\section*{Finite-size scaling of the momentum distribution from one density wave}

Model a transistor channel as $N$ electrons on a neutralising background in a periodic square of area $\Omega=L^2$, with density $n=N/\Omega=1/(\pi r_s^2)$. We use effective atomic units, $\hbar=m^*=e^2/(4\pi\varepsilon)=1$. The Monte Carlo trial function is a Slater determinant times the Jastrow factor $\exp[-\sum_{i<j}u(\mathbf r_i-\mathbf r_j)]$, with $u(\mathbf r)=\Omega^{-1}\sum_{\mathbf k\ne0}u_k e^{i\mathbf k\cdot\mathbf r}$.

The general statement is that, for independent Gaussian density waves decoupled from the determinant, this factor multiplies the one-body density matrix by
\begin{equation}\label{general}
F(\mathbf r)=\exp\Big[-\frac1\Omega\sum_{\mathbf k\ne0}s_k(1-\cos\mathbf k\cdot\mathbf r)\Big],\qquad
s_k=u_k(1-S_k)-nu_k^2S_k,
\end{equation}
where $S_k$ is the static structure factor.

\subsection*{One density wave}

Keep one pair $\pm\mathbf k$ and one electron at $\mathbf r$, in a plane-wave orbital of the filled Fermi disc. Represent the other electrons by a continuous complex amplitude $\rho=\sum_j e^{i\mathbf k\cdot\mathbf r_j}$, with assumed probability weight $e^{-|\rho|^2/N}$ before the Jastrow factor is applied. The orbital is then multiplied by
\begin{equation}
\chi_{\mathbf r}(\rho)\propto\exp\Big[-\frac{|\rho|^2}{2N}-\frac{u_k}{\Omega}|\rho+e^{i\mathbf k\cdot\mathbf r}|^2\Big]
\propto\exp\Big[-\frac{|\rho+(1-S_k)e^{i\mathbf k\cdot\mathbf r}|^2}{2NS_k}\Big],
\end{equation}
where completing the square gives $S_k=1/(1+2nu_k)$. The variance of $\rho$ is $NS_k$, so $S_k$ is the model's structure factor. The displaced centre is the electron's correlation hole.

Two such normalised Gaussians with centres a distance $d$ apart have overlap $\exp[-d^2/(4NS_k)]$. Moving the electron by $\mathbf r$ gives $d^2=2(1-S_k)^2(1-\cos\mathbf k\cdot\mathbf r)$, hence
\begin{equation}
F(\mathbf r)=\langle\chi_0|\chi_{\mathbf r}\rangle=e^{-\lambda(1-\cos\mathbf k\cdot\mathbf r)},\qquad
\lambda=\frac{(1-S_k)^2}{2NS_k}.
\end{equation}
Since $1-S_k=2nu_kS_k$,
\begin{equation}\label{summand}
\frac{\Omega\lambda}{2}=s_k=\frac{u_k}{2}(1-S_k)=\frac{u_k}{2}-\frac{1-S_k}{4n}.
\end{equation}
The model thus reproduces Eq.~\eqref{general} for the two vectors $\pm\mathbf k$, and $s_k$ approaches $u_k/2$ in ratio as $nu_k\to\infty$.

Define the quasiparticle weight $Z$ as the squared overlap of $\chi_{\mathbf r}$ with the undisplaced Gaussian. Setting $d=1-S_k$ gives $Z=e^{-\lambda}$.

\subsection*{All waves in the box}

Independent pairs multiply, so $Z_N=\exp(-\Omega^{-1}\sum_{\mathbf k\ne0}s_k)$. Choose the plasmon form $u_k=v_k/\omega_p$, with Coulomb interaction $v_k=2\pi/k$ and plasma frequency $\omega_p=(nv_kk^2)^{1/2}$. Then $s_k$ varies as $k^{-3/2}$ at small $k$ and $k^{-3}$ at large $k$, and is integrable.

In the infinite system the Riemann--Lebesgue lemma gives $F\to Z_\infty$ at large distance. The momentum distribution, the Fourier transform of the density matrix, is therefore the Fermi step scaled by $Z_\infty$ plus a continuous background. Its jump is
\begin{equation}\label{shift}
Z_\infty=Z_Ne^{-\Delta_N},\qquad
\Delta_N=\int\frac{d^2k}{(2\pi)^2}\,s_k-\frac1\Omega\sum_{\mathbf k\ne0}s_k.
\end{equation}

At large $N$ and fixed $r_s$, the singular term $u_k/2$ leads. Put $\mathbf k=2\pi\mathbf m/L$ with integer vectors $\mathbf m$. With a common smooth cutoff sent to infinity, the sum minus the integral of $|\mathbf m|^{-3/2}$ is the Epstein zeta value $4\zeta(3/4)\beta(3/4)$, where $\zeta$ is Riemann's function and $\beta$ is Dirichlet's. Thus
\begin{equation}\label{scaling}
\Delta_N\simeq C\,r_s^{1/2}N^{-1/4},\qquad
C=-\pi^{-3/4}\zeta(3/4)\beta(3/4)=1.068.
\end{equation}

In a three-dimensional cube, $v_k=4\pi/k^2$ makes $\omega_p\propto r_s^{-3/2}$ independent of $k$. The sum minus the integral of $v_k$ is the Madelung potential $v_M\propto-1/L$, with $L\propto r_sN^{1/3}$, so
\begin{equation}
\Delta_N\simeq\frac{|v_M|}{2\omega_p}\propto r_s^{1/2}N^{-1/3}.
\end{equation}

\subsection*{Numbers}

Take the two-dimensional model at $r_s=10$ and $N=58$. Its longest wave, $k=2\pi/L$, has $S_k=0.0343$, $\lambda=0.234$ and $Z=0.791$. Its summand is 0.966 times $u_k/2$.

Evaluating Eq.~\eqref{shift} numerically, with the common smooth cutoff $\exp[-(|\mathbf m|/m_c)^4]$ at $m_c=6$, gives $\Delta_N=1.219$, against 1.223 from Eq.~\eqref{scaling}. The constant $-1/(4n)$ in Eq.~\eqref{summand} accounts for the difference: it contributes $-1/(4N)$ because the sum omits $\mathbf k=0$.

The model's infinite-system jump is therefore 0.295 times $Z_N$. Halving the leading term of $\Delta_N$ takes 16 times as many electrons, here 928.

The ratio $Z_\infty/Z_N=e^{-\Delta_N}$ is plotted against $N$ for $r_s=1$ and $r_s=10$, from the full summand in Eq.~\eqref{shift} and from the leading term, Eq.~\eqref{scaling}. The two nearly coincide at both densities, even for small boxes. The approach to unity is slow: at $r_s=10$ the ratio is still only 0.71 for $N=10000$.

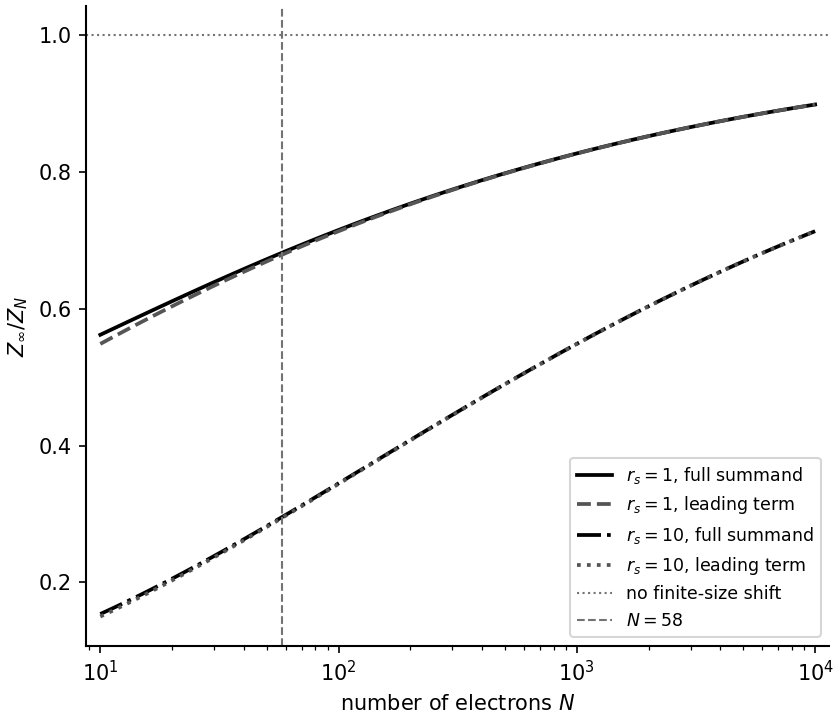

